Dear colleague,

When your polystyrene film leaves the hot plate, it freezes at a fictive temperature $T_f$ that rises with the cooling rate $q=-dT/dt>0$. At leading order in $RT_f/H$,

$$\frac{d\ln q}{d(1/T_f)}=-\frac{H}{R},$$

where $H$ is the molar activation enthalpy and $R$ the gas constant. The shape of the relaxation function drops out of this slope. Below I derive the law, its corrections and its crossovers, and then put in numbers for a model film.

## Premises

The film starts in equilibrium at the plate temperature $T_0$ and cools to $T_e$. Its temperature is uniform at each instant. Reduced time advances by $dt/\tau$, and $M(\xi)$ is the fraction of a temperature step still unrelaxed after reduced time $\xi$. It falls from 1 to 0 and has the same form at every temperature. For constant $q$,

$$T_f=T_e+\int_{T_e}^{T_0}M(\xi(T))\,dT,\qquad \xi(T)=\frac1q\int_{T_e}^{T}\frac{dT'}{\tau}.$$

Let $w=-M'$, a probability density, with averages written $\langle\cdot\rangle$. Where a definite shape is needed I take $M=e^{-\xi^\beta}$ with $0<\beta\le1$.

Near a reference temperature $T_r$, expand the activation exponent to first order:

$$\tau=\tau_r\exp\left[-\frac{x(T-T_r)+(1-x)(T_f-T_r)}{\theta}\right],\qquad \theta=\frac{RT_r^2}{H}.$$

Here $0<x\le1$ divides the dependence between temperature and structure. In equilibrium $T_f=T$, and $x$ cancels.

## Dimensional analysis gives the slope

Put both ends of the ramp far from the transition. The quantities left are $T_f-T_r$, $\theta$, $q$ and $\tau_r$, carrying two dimensions, temperature and time. Hence

$$\frac{T_f-T_r}{\theta}=F(Q),\qquad Q=\frac{q\tau_r}{\theta}.$$

The reference temperature is a bookkeeping choice. Moving it by $\Delta$ at fixed $\theta$ changes $\tau_r$ to $\tau_re^{-\Delta/\theta}$ and leaves $T_f$ alone, so $F(Qe^{-\Delta/\theta})=F(Q)-\Delta/\theta$. This forces

$$T_f=T_r+\theta\,(\ln Q+C).$$

The shape of $M$ and the value of $x$ enter through the constant $C$, which must be finite. Therefore $d\ln q/dT_f=1/\theta$. Placing $T_r$ at the $T_f$ of interest and using $d(1/T_f)=-dT_f/T_f^2$ gives the law. The same choice gives a freezing condition:

$$q\,\tau(T_f)=\theta(T_f)\,e^{-C},\qquad \theta(T)=RT^2/H.$$

## Cooling rate: two ends of the window

Take $x=1$ and define $T_*=T_r+\theta\ln Q$. With $T_e$ far below, $\xi=e^{(T-T_*)/\theta}$. Integration by parts then gives $C=\langle\ln\xi\rangle$, which is $-\gamma/\beta$ for the stretched exponential, with $\gamma$ Euler's constant.

**Fast end.** Let $\xi_0=\theta/[q\tau(T_0)]$ be the reduced time available from the plate downwards. Since $\xi\propto1/q$, one has $dM/d\ln q=\xi w$. With $dT=\theta\,d\xi/\xi$,

$$\frac{dT_f}{d\ln q}=\theta\,[1-M(\xi_0)].$$

For $\xi_0\gg1$ the law holds, and its slope acquires the factor $1+M(\xi_0)$ at leading order. For $\xi_0\ll1$ the film keeps the plate's structure:

$$T_f=T_0-\frac{\theta}{\beta}\,\xi_0^{\beta}+\dots$$

The crossover $\xi_0=1$ lies at $q_0=\theta(T_0)/\tau(T_0)$.

**Slow end.** Now put $T_0$ far above and let $a=\theta/[q\tau(T_e)]$. The integral becomes $T_f=T_e+\theta\int_0^\infty M(s)\,ds/(s+a)$. For $a\ll1$, $T_f$ exceeds its frozen limit by $\theta\langle\ln(1+a/\xi)\rangle$. When $\beta<1$, the small-$\xi$ form $w\simeq\beta\xi^{\beta-1}$ gives the leading excess

$$\theta\,\frac{\pi}{\sin\pi\beta}\,a^\beta .$$

For $a\gg1$ the film follows equilibrium with a lag. Expanding $1/(s+a)$ gives

$$T_f-T_e=q\tau(T_e)\,\Gamma(1+1/\beta)-\frac{[q\tau(T_e)]^2}{2\theta}\,\Gamma(1+2/\beta)+\dots$$

The crossover $a=1$ lies at $q_e=\theta(T_e)/\tau(T_e)$.

## Enthalpy: large and small $H$

Keep $x=1$, but restore the full Arrhenius time $\tau=\tau_r\exp[(H/R)(1/T-1/T_r)]$. Extend the ramp formally from infinite temperature to zero, and define $G(T)=\int_0^TdT'/\tau(T')$. Each $\xi$ then has its own temperature, fixed by $G(T)=q\xi$, so

$$T_f=\langle T(\xi)\rangle,\qquad \frac{dT_f}{d\ln q}=\left\langle\frac{G}{G'}\right\rangle .$$

**Large $H$.** Repeated integration by parts gives

$$\frac{G}{G'}=\frac{RT^2}{H}\left[1-\frac{2RT}{H}+6\left(\frac{RT}{H}\right)^2-\dots\right].$$

Write $\varepsilon=RT_f/H$ and $v=\langle(\ln\xi)^2\rangle-\langle\ln\xi\rangle^2$. Because the spread of $T$ is $\theta\sqrt v$ at leading order, averaging yields

$$\frac{d\ln q}{d(1/T_f)}=-\frac HR\left[1+2\varepsilon-(2+v)\varepsilon^2+\dots\right].$$

The first correction is independent of shape. Shape enters at second order through $v$, which equals $\pi^2/(6\beta^2)$ for the stretched exponential.

**Small $H$.** For a single exponential and $H\ll RT_f$, expand $G$ in $B=H/R$ to get $G/G'=T-B[\ln(T/B)-\gamma]+\dots$. Since $\langle\ln T\rangle=\ln T_f-\gamma$ at leading order,

$$\frac{d\ln q}{d(1/T_f)}=-T_f-B\left[\ln\frac{T_f}{B}-2\gamma\right]+\dots$$

The leading forms of the two regimes meet at $H=RT_f$.

## Shape: narrow and broad relaxation

At $\beta=1$, $C=-\gamma$; just below it, $C=-\gamma[1+(1-\beta)+\dots]$. Broadening lowers $T_f$ at fixed $q$ without changing the leading slope, provided the ramp still spans the relaxation.

For $\beta\to0$ with fixed $T_0$ and $T_e$, that proviso fails. Set $\ell=\beta\ln\xi$. The integrand $\xi w=\beta e^{\ell-e^\ell}$ expands as $(\beta/e)(1-\ell^2/2+\dots)$, so

$$\frac{dT_f}{d\ln q}=\frac{\beta}{e}\int_{T_e}^{T_0}\left[1-\frac{\beta^2\ln^2\xi}{2}+\dots\right]dT .$$

The leading term is $\beta(T_0-T_e)/e$. It meets the value $\theta$ of the law at $\beta_\times=e\theta/(T_0-T_e)$.

## Structure dependence: $x$ near 1 and near 0

For a single exponential let $y=(T-T_*)/\theta$ and $z=(T_f-T_*)/\theta$. Then

$$\frac{dz}{dy}=(z-y)\,e^{xy+(1-x)z},\qquad C=z(-\infty).$$

**Near $x=1$.** Put $D=z-y$ and $g=e^y$. At $x=1$ the solution is $D_0=e^gE_1(g)$, with $E_1$ the exponential integral. The term of first order in $1-x$ obeys $dD_1/dy=gD_1+gD_0^2$. Its solution that stays bounded at high temperature gives

$$C=-\gamma-(1-x)\int_0^\infty e^gE_1(g)^2\,dg+\dots=-\gamma-\frac{\pi^2}{6}(1-x)+\dots$$

**Small $x$.** Relaxation continues down to depths $|y|\sim1/x$. Set $u=-xy$ and $z=2\ln x+\zeta$. At leading order $d(e^{-\zeta})/du=ue^{-u}$, and matching to the onset of freezing sets $e^{-\zeta}=0$ at $u=0$. The integral from 0 to $\infty$ is 1, so $C\to2\ln x$.

The leading forms $-\gamma$ and $2\ln x$ meet at $x=e^{-\gamma/2}=$ 0.749. The slope of the law is the same on both sides; small $x$ demands a deeper ramp, by several $\theta/x$.

## The hot plate: a rate that varies

Let the lifted film and its silicon wafer lose heat in proportion to $T-T_a$, where $T_a$ is the air temperature. Then $q(T)=(T-T_a)/t_c$, with cooling time $t_c$. Take $x=1$ and define $\delta=\theta/(T_f-T_a)$. The factor $1/q(T')$ in the reduced-time integral changes $G/G'$ to $\theta(1-2\varepsilon+\delta)$ at first order. Using $1/t_c$ as the measure of rate gives

$$\frac{d\ln(1/t_c)}{d(1/T_f)}=-\frac HR(1+2\varepsilon-\delta+\dots).$$

Now use the local rate $q_f=(T_f-T_a)/t_c$. Since $d\ln q_f=d\ln(1/t_c)+dT_f/(T_f-T_a)$, the term in $\delta$ cancels:

$$\frac{d\ln q_f}{d(1/T_f)}=-\frac HR(1+2\varepsilon+\dots).$$

So plot your data against the cooling rate at $T_f$. The two corrections to the $1/t_c$ plot are equal in size when $\delta=2\varepsilon$, that is, at $T_f=2T_a$ on the absolute scale.

## Numbers for a model film

The plate is at 400 K, the air at 300 K, and $T_f$ is evaluated as the film passes 350 K. The film is a model glassy polymer with assumed parameters: $H=$ 600 kJ/mol, $\tau_r=$ 100 s at $T_r=$ 373 K, $\beta=$ 0.5 and $x=1$. The cooling time $t_c=$ 30 s is assumed too. The results belong to this model, not to polystyrene as a material.

The freezing condition with $q=q_f$ and $C=-\gamma/\beta$ gives $T_f=$ 380.35 K. The full integral, with Arrhenius time and varying rate, gives 380.39 K.

| Quantity | Model value |
|---|---|
| $\theta(T_f)$ | 2.00 K |
| Local rate $q_f$ | 2.68 K/s |
| Rise of $T_f$ per decade of rate, $\theta\ln10$ | 4.62 K |
| Fast crossover $q_0$ | 1.04 × 10⁴ K/s |
| Slow crossover $q_e$ | 5.11 × 10⁻⁸ K/s |
| Shape crossover $\beta_\times$ | 0.109 |
| $\varepsilon$ | 0.00527 |
| $\delta$ | 0.0249 |

The rate $q_f$ lies between $q_e$ and $q_0$, and $\beta$ lies above $\beta_\times$, so this quench is inside the window of the law.

The fictive temperature $T_f$ is plotted against a constant cooling rate $q$ for three values of $\beta$, with $T_0=$ 400 K, $T_e=$ 350 K, $H=$ 600 kJ/mol, $\tau_r=$ 100 s at $T_r=$ 373 K and $x=1$ held fixed. Well inside the two crossovers, the two curves with $\beta$ above $\beta_\times$ run nearly parallel, the broader relaxation giving the lower $T_f$. The curve with $\beta$ below $\beta_\times$ rises less steeply there, because the ramp no longer spans the relaxation.

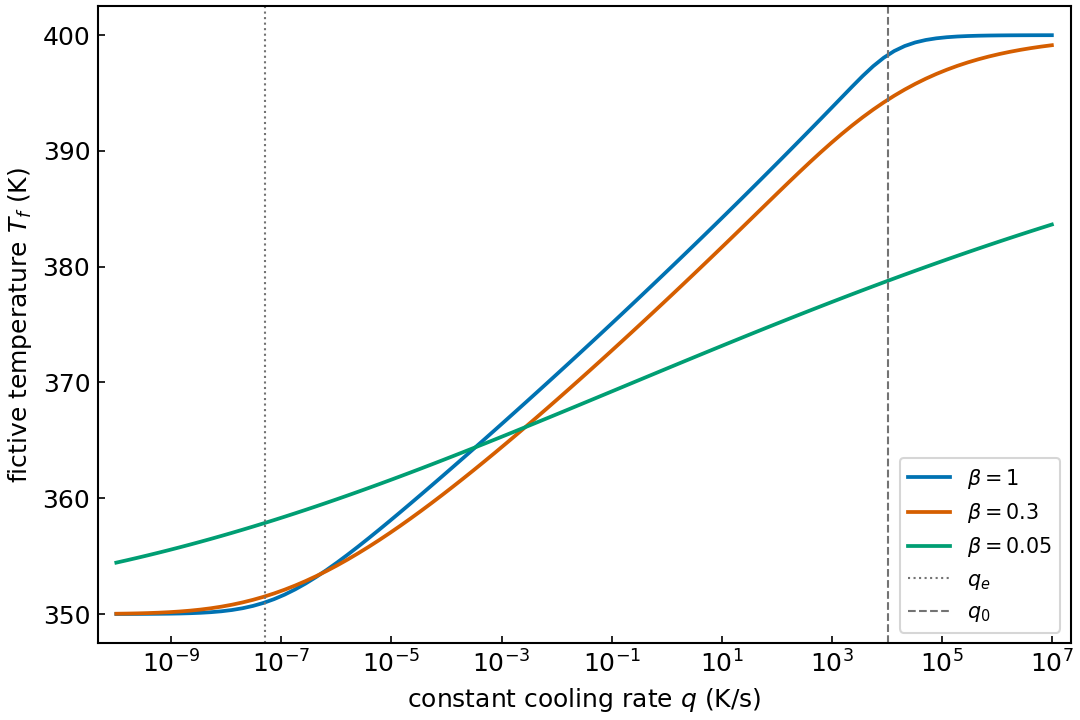

Varying $t_c$ in the full integral and reading $H$ from the slope shows the bias directly. A plot against $1/t_c$ returns 591.1 kJ/mol, below the input value. A plot against $q_f$ returns 606.1 kJ/mol, above it. Dividing the second result by $1+2\varepsilon$ gives 599.7 kJ/mol, which recovers the input enthalpy to within one percent.